\section*{Electron pressure and the capacitance barrier of a degenerate contact}

For a uniformly doped metal--semiconductor junction with a fixed barrier and fully ionized donors, the deep-depletion capacitance gives a straight line when $1/C^2$ is plotted against reverse voltage. Turning its voltage intercept into a barrier height requires a correction for the free electrons at the inner edge of the depletion layer. This correction is the bulk electron pressure divided by the donor density. The derivation below obtains it for any degree of degeneracy, takes its two limits, and applies it to a model of aluminium on heavily doped n-type gallium nitride.

\subsection*{1. Premises and conventions}

The metal meets the semiconductor at $x=0$, and the semiconductor fills $x>0$. The charge $q$ is positive, so an electron carries $-q$. The premises are as follows.

\begin{enumerate}
\item The donor density $N_D$ is uniform, and every donor is ionized. Holes and other charged defects are absent.
\item The permittivity $\varepsilon$ is uniform. Any permanent polarization is uniform and independent of bias, so it adds no volume charge and no differential charge.
\item The conduction band is parabolic and isotropic with effective mass $m$ and twofold spin degeneracy. Its edge $E_c(x)$ shifts rigidly with the electrostatic potential.
\item The electron density at $x$ is that of a uniform electron gas with the local value of $\mu_n-E_c(x)$. The electron electrochemical potential $\mu_n$ is constant throughout the semiconductor.
\item The barrier $\phi_B$, an energy measured from the metal Fermi level up to $E_c(0)$, does not change with bias. No voltage drops across an interfacial layer.
\end{enumerate}

The band bending $\psi(x)$ is a voltage defined by
\begin{equation}
E_c(x)=E_c(\infty)+q\psi(x),\qquad \psi(\infty)=0,\qquad \psi(0)=\psi_s>0 .
\label{eq:bend}
\end{equation}
The bulk position of the electrochemical potential is $\zeta=\mu_n-E_c(\infty)$. It is positive when $\mu_n$ lies inside the band. The symbol $E_F$ is reserved for the value of $\zeta$ at zero temperature, so $E_F$ is measured upward from the band edge. The reverse bias $V_R$ is positive when the semiconductor is biased positive relative to the metal.

\subsection*{2. The pressure of the electron gas}

Let $\epsilon$ be the kinetic energy above the local band edge. The density of states per unit volume is
\begin{equation}
g(\epsilon)=A\,\epsilon^{1/2},\qquad
A=\frac{\sqrt{2}}{\pi^2}\left(\frac{m}{\hbar^2}\right)^{3/2}.
\label{eq:dos}
\end{equation}
For a local chemical potential $z=\mu_n-E_c(x)$, the occupation is
\begin{equation}
f(\epsilon)=\frac{1}{e^{(\epsilon-z)/kT}+1},
\end{equation}
and the electron density is
\begin{equation}
n(z)=\int_0^\infty g(\epsilon)f(\epsilon)\,d\epsilon .
\label{eq:n}
\end{equation}

Pressure is the flux of $x$-momentum in the $x$-direction. One electron contributes $mv_x^2$. Averaging over directions gives $mv^2/3=2\epsilon/3$, and therefore
\begin{equation}
P(z)=\frac{2}{3}\int_0^\infty \epsilon\,g(\epsilon)f(\epsilon)\,d\epsilon .
\label{eq:P}
\end{equation}

The derivative of $P$ with respect to $z$ at fixed temperature links the pressure to the density. Since $\partial f/\partial z=-\partial f/\partial\epsilon$, integration by parts gives
\begin{equation}
\frac{dP}{dz}
=\frac{2}{3}\int_0^\infty \frac{d(\epsilon g)}{d\epsilon}\,f\,d\epsilon
=\int_0^\infty g f\,d\epsilon=n(z).
\label{eq:gd}
\end{equation}
The boundary terms vanish because $\epsilon g=0$ at $\epsilon=0$ and $f$ decays exponentially at large $\epsilon$. The second equality uses $d(\epsilon g)/d\epsilon=\frac{3}{2}\,g$, which follows from Eq.~(\ref{eq:dos}). Equation~(\ref{eq:gd}) is the Gibbs--Duhem relation at constant temperature.

\subsection*{3. Force balance and the surface field}

The electrostatic potential is $-\psi$ up to a constant, so the electric field along $x$ is $\mathcal{E}=d\psi/dx$. Poisson's equation becomes
\begin{equation}
\varepsilon\frac{d^2\psi}{dx^2}=q\,(N_D-n).
\label{eq:poisson}
\end{equation}
By Eq.~(\ref{eq:bend}), the local chemical potential is $z=\zeta-q\psi(x)$. Equation~(\ref{eq:gd}) then gives
\begin{equation}
\frac{dP}{dx}=n\frac{dz}{dx}=-qn\frac{d\psi}{dx}=-qn\mathcal{E}.
\label{eq:force}
\end{equation}
The right-hand side is the electric force per unit volume on the electrons. The pressure gradient balances this force, so there is no net force on the electron gas.

Multiply Eq.~(\ref{eq:poisson}) by $d\psi/dx$ and replace the electron term with Eq.~(\ref{eq:force}):
\begin{equation}
\frac{d}{dx}\left[\frac{\varepsilon}{2}\left(\frac{d\psi}{dx}\right)^2\right]
=qN_D\frac{d\psi}{dx}+\frac{dP}{dx}.
\end{equation}
Every term is a total derivative. Hence
\begin{equation}
\frac{\varepsilon}{2}\mathcal{E}^2-qN_D\psi-P=\text{constant}.
\label{eq:const}
\end{equation}
In the bulk $\mathcal{E}=0$ and $\psi=0$, and the pressure is $P_b=P(\zeta)$. The constant is therefore $-P_b$. With $P_s=P(\zeta-q\psi_s)$ at the surface,
\begin{equation}
\mathcal{E}_s^2=\frac{2qN_D}{\varepsilon}
\left[\psi_s-\frac{P_b-P_s}{qN_D}\right].
\label{eq:full}
\end{equation}
No depletion approximation has entered this equation. The smooth electron tail is included through the two end pressures.

Deep depletion means that the surface density $n_s$ and surface pressure $P_s$ are set to zero. The surface field then obeys
\begin{equation}
\boxed{\;\mathcal{E}_s^2=\frac{2qN_D}{\varepsilon}
\left[\psi_s-\frac{P_b}{qN_D}\right]\;}
\label{eq:field}
\end{equation}
The pressure lowers the squared field because electrons penetrate the inner part of the space-charge layer and cancel some of the donor charge there.

\subsection*{4. The two limits of the correction}

Bulk neutrality fixes $\zeta$ through $n(\zeta)=N_D$. In the nondegenerate limit, $f$ becomes $e^{(\zeta-\epsilon)/kT}$, and the factor $e^{\zeta/kT}$ cancels in the ratio:
\begin{equation}
\frac{P_b}{N_D}=\frac{2}{3}\,
\frac{\displaystyle\int_0^\infty\epsilon^{3/2}e^{-\epsilon/kT}d\epsilon}
{\displaystyle\int_0^\infty\epsilon^{1/2}e^{-\epsilon/kT}d\epsilon}
=\frac{2}{3}\cdot\frac{3}{2}kT=kT .
\label{eq:nondeg}
\end{equation}

At zero temperature, the states are full up to $E_F$ and empty above it. The ratio is
\begin{equation}
\frac{P_b}{N_D}=\frac{2}{3}\,
\frac{\displaystyle\int_0^{E_F}\epsilon^{3/2}d\epsilon}
{\displaystyle\int_0^{E_F}\epsilon^{1/2}d\epsilon}
=\frac{2}{3}\cdot\frac{3}{5}E_F=\frac{2}{5}E_F .
\label{eq:deg}
\end{equation}
The density integral also fixes the Fermi energy. From $N_D=\frac{2}{3}\,A\,E_F^{3/2}$,
\begin{equation}
E_F=\frac{1}{2}\,\frac{\hbar^2}{m}\left(3\pi^2N_D\right)^{2/3}.
\label{eq:EF}
\end{equation}

Between these limits, define
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty
\frac{u^j\,du}{e^{u-\eta}+1},\qquad
N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
Substituting $\epsilon=ukT$ in Eqs.~(\ref{eq:n}) and (\ref{eq:P}) gives $n=N_cF_{1/2}$ and $P=N_ckT\,F_{3/2}$. The bulk values follow from
\begin{equation}
F_{1/2}(\eta)=\frac{N_D}{N_c},\qquad
\zeta=\eta kT,\qquad
\frac{P_b}{N_D}=kT\,\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)} .
\label{eq:FD}
\end{equation}

The nondegenerate value is a lower bound at a given positive temperature. Differentiating Eq.~(\ref{eq:n}) gives
\begin{equation}
\frac{dn}{dz}=\frac{1}{kT}\int_0^\infty g f(1-f)\,d\epsilon<\frac{n}{kT},
\end{equation}
because $0<f<1$. Thus $dP/dn=n/(dn/dz)>kT$. Integration from zero density, where $P=0$, yields $P_b>N_DkT$.

Equation~(\ref{eq:FD}) carries the pressure correction from one limit to the other, as the plot of $P_b/N_D$ against donor density shows for 300 K and an assumed effective mass of 0.2 free-electron masses. The full result starts close to $kT$ at low density and approaches $\frac{2}{5}E_F$ at high density. It lies above both limiting forms throughout the plotted range, most visibly around the density where they cross.

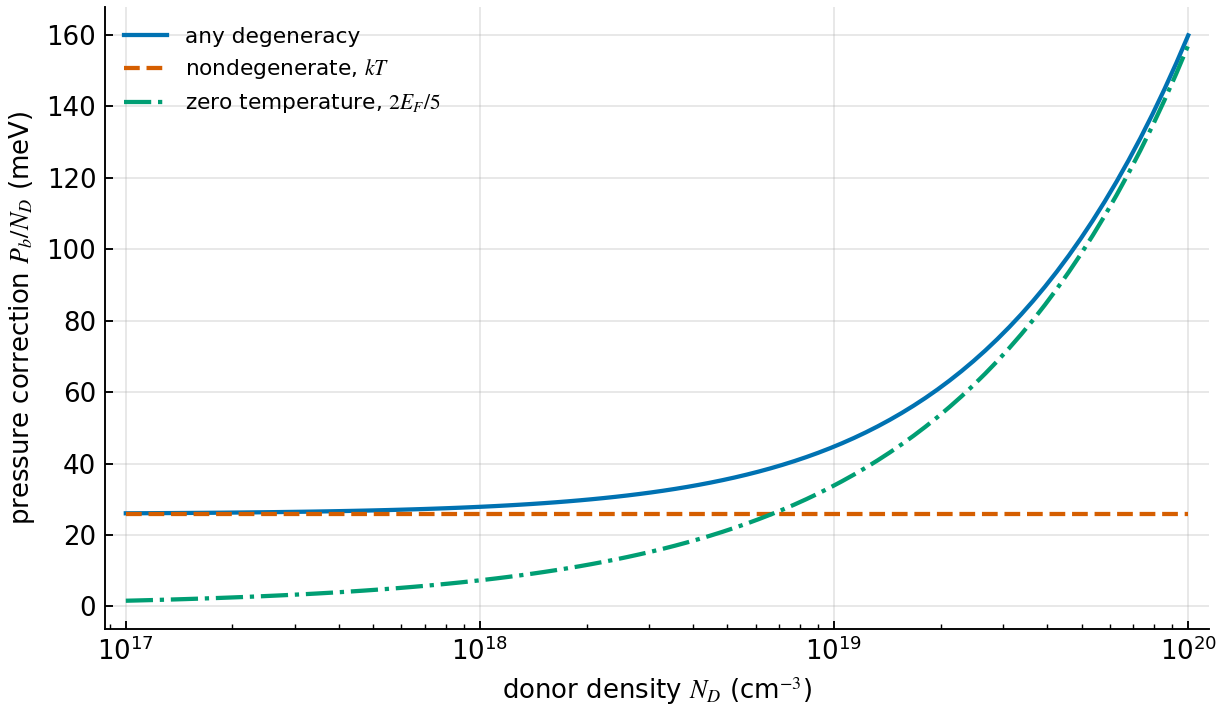

\subsection*{5. From surface field to capacitance}

First, the sign of the surface field is needed. If $\psi$ had a negative minimum, its second derivative there could not be negative. But $\psi<0$ makes $n>N_D$, and Eq.~(\ref{eq:poisson}) then makes the second derivative negative. This contradiction shows that $\psi\ge0$, so $n\le N_D$ everywhere. Integrating Eq.~(\ref{eq:poisson}) over the semiconductor gives its positive charge per unit area,
\begin{equation}
Q=q\int_0^\infty(N_D-n)\,dx=-\varepsilon\mathcal{E}_s
=\varepsilon|\mathcal{E}_s| .
\end{equation}

Combining this with Eq.~(\ref{eq:full}) gives
\begin{equation}
Q^2=2\varepsilon\left(qN_D\psi_s-P_b+P_s\right).
\end{equation}
At fixed bulk density and temperature, $dP_s/d\psi_s=-qn_s$. Since $\phi_B$ is fixed, a change in reverse bias changes $\psi_s$ by the same amount. The differential capacitance per unit area is therefore
\begin{equation}
C=\frac{dQ}{dV_R}=\frac{dQ}{d\psi_s}
=\frac{\varepsilon q(N_D-n_s)}{Q}.
\end{equation}
Setting $n_s=P_s=0$ for deep depletion gives
\begin{equation}
\frac{1}{C^2}=\frac{Q^2}{(\varepsilon qN_D)^2}
=\frac{2}{\varepsilon qN_D}
\left[\psi_s-\frac{P_b}{qN_D}\right].
\label{eq:cv}
\end{equation}
The pressure does not depend on bias. It moves the line along the voltage axis and leaves the slope, $2/(\varepsilon qN_D)$, unchanged.

\subsection*{6. From the intercept to the barrier}

Reverse bias places the metal Fermi level $\mu_m$ above $\mu_n$ by $qV_R$. The band edge at the interface is $E_c(0)=\mu_m+\phi_B$, while the bulk edge is $E_c(\infty)=\mu_n-\zeta$. Subtraction gives
\begin{equation}
q\psi_s=\phi_B+\zeta+qV_R .
\label{eq:bias}
\end{equation}
The term $\zeta$ is positive for a degenerate semiconductor, whose bulk band edge lies below $\mu_n$.

Define $V_0$ by extrapolating the deep-depletion line to $1/C^2=0$ at $V_R=-V_0$. On an axis of forward voltage $V=-V_R$, the intercept is at $V=+V_0$. Equations~(\ref{eq:cv}) and (\ref{eq:bias}) give
\begin{equation}
\frac{1}{C^2}=\frac{2(V_R+V_0)}{\varepsilon qN_D},\qquad
qV_0=\phi_B+\zeta-\frac{P_b}{N_D}.
\label{eq:intercept}
\end{equation}
Solving for the barrier gives the general result
\begin{equation}
\boxed{\;\phi_B=qV_0-\zeta+\frac{P_b}{N_D}\;}
\label{eq:barrier}
\end{equation}
For a nondegenerate semiconductor, Eq.~(\ref{eq:nondeg}) turns this into $\phi_B=qV_0-\zeta+kT$, with $\zeta<0$. At zero temperature, $\zeta=E_F$ and Eq.~(\ref{eq:deg}) applies:
\begin{equation}
\boxed{\;\phi_B=qV_0-E_F+\frac{2}{5}E_F
=qV_0-\frac{3}{5}E_F\;}
\label{eq:zero}
\end{equation}
The factor $3/5$ thus combines two effects: the band filling subtracts a full $E_F$, and the electron pressure returns two fifths of it.

\subsection*{7. The first thermal correction}

For $kT\ll\zeta$, the Sommerfeld expansion of an integral with a smooth weight $H$ near $\zeta$ is
\begin{equation}
\int_0^\infty Hf\,d\epsilon=\int_0^\zeta H\,d\epsilon
+\frac{\pi^2}{6}H'(\zeta)\,(kT)^2+O\!\left((kT)^4\right).
\end{equation}
Using $H=g$ for the density and $H=2\epsilon g/3$ for the pressure gives, through second order,
\begin{align}
N_D&=\frac{2}{3}\,A\,\zeta^{3/2}
\left[1+\frac{\pi^2}{8}\left(\frac{kT}{\zeta}\right)^2\right],\\
P_b&=\frac{2}{5}\cdot\frac{2}{3}\,A\,\zeta^{5/2}
\left[1+\frac{5\pi^2}{8}\left(\frac{kT}{\zeta}\right)^2\right].
\end{align}
The donor density is fixed, so the first line must equal $\frac{2}{3}\,A\,E_F^{3/2}$. Solving it and substituting the answer into the second line yields
\begin{align}
\zeta&=E_F-\frac{\pi^2}{3}\frac{(kT)^2}{4E_F},\\
\frac{P_b}{N_D}&=\frac{2}{5}E_F+\frac{\pi^2}{6}\frac{(kT)^2}{E_F}.
\end{align}
Both changes raise the barrier inferred from a given intercept. Equation~(\ref{eq:barrier}) becomes
\begin{equation}
\phi_B=qV_0-\frac{3}{5}E_F+\frac{\pi^2}{4}\frac{(kT)^2}{E_F}
+O\!\left(\frac{(kT)^4}{E_F^3}\right).
\label{eq:thermal}
\end{equation}

\subsection*{8. Numerical illustration: a model of Al on n-GaN}

Take an Al contact on n-GaN with $N_D=$ 5 × 10¹⁹ cm$^{-3}$ at 300 K. The contact normal is the $c$ axis. The compiled static dielectric constant of wurtzite GaN along $c$ at this temperature is 10.4 (Ioffe Institute). The model uses an assumed isotropic effective mass of 0.2 free-electron masses. The given, made-up intercept is $V_0=$ 1.1 V. The metal enters the calculation through the barrier contained in this intercept. The resulting barrier belongs to the model and is not a measured property of the Al/GaN interface.

Equation~(\ref{eq:EF}) gives $E_F=$ 0.2474 eV. The zero-temperature pressure correction is $\frac{2}{5}E_F=$ 0.0990 eV, and Eq.~(\ref{eq:zero}) gives
\begin{equation}
\phi_B^{(0)}=0.9515\ \text{eV}.
\end{equation}

For the stated temperature, solving Eq.~(\ref{eq:FD}) gives $\eta=$ 9.484, $\zeta=$ 0.2452 eV and $P_b/N_D=$ 0.1033 eV. Equation~(\ref{eq:barrier}) then gives
\begin{equation}
\phi_B=0.9582\ \text{eV}.
\end{equation}
This is 6.63 meV above the zero-temperature form. The second-order term in Eq.~(\ref{eq:thermal}) supplies 6.66 meV, which agrees with this difference to 0.6 percent. If $kT$ were used for the pressure correction while the same $\zeta$ was kept, the barrier would come out too low by 77.5 meV.

The surface field follows from Eq.~(\ref{eq:field}). At zero bias, Eqs.~(\ref{eq:bias}) and (\ref{eq:intercept}) make its bracket equal to $V_0$, so
\begin{equation}
|\mathcal{E}_s|=\sqrt{\frac{2qN_DV_0}{\varepsilon}}
=0.437\ \text{V/nm}.
\end{equation}
The equivalent fully depleted width is $W=Q/(qN_D)=\varepsilon|\mathcal{E}_s|/(qN_D)=$ 5.03 nm.

The deep-depletion premise can be checked with the same model. At the surface $z=-\phi_B$ for zero bias, and $f<e^{(z-\epsilon)/kT}$ implies $n_s<N_ce^{-\phi_B/kT}$ and $P_s<N_ckT\,e^{-\phi_B/kT}$. These bounds give $n_s/N_D<$ 3.6 × 10⁻¹⁸ and $P_s/P_b<$ 9.0 × 10⁻¹⁹. Reverse bias lowers $z$ at the surface and reduces both quantities further. The model barrier at 300 K is therefore 0.958 eV.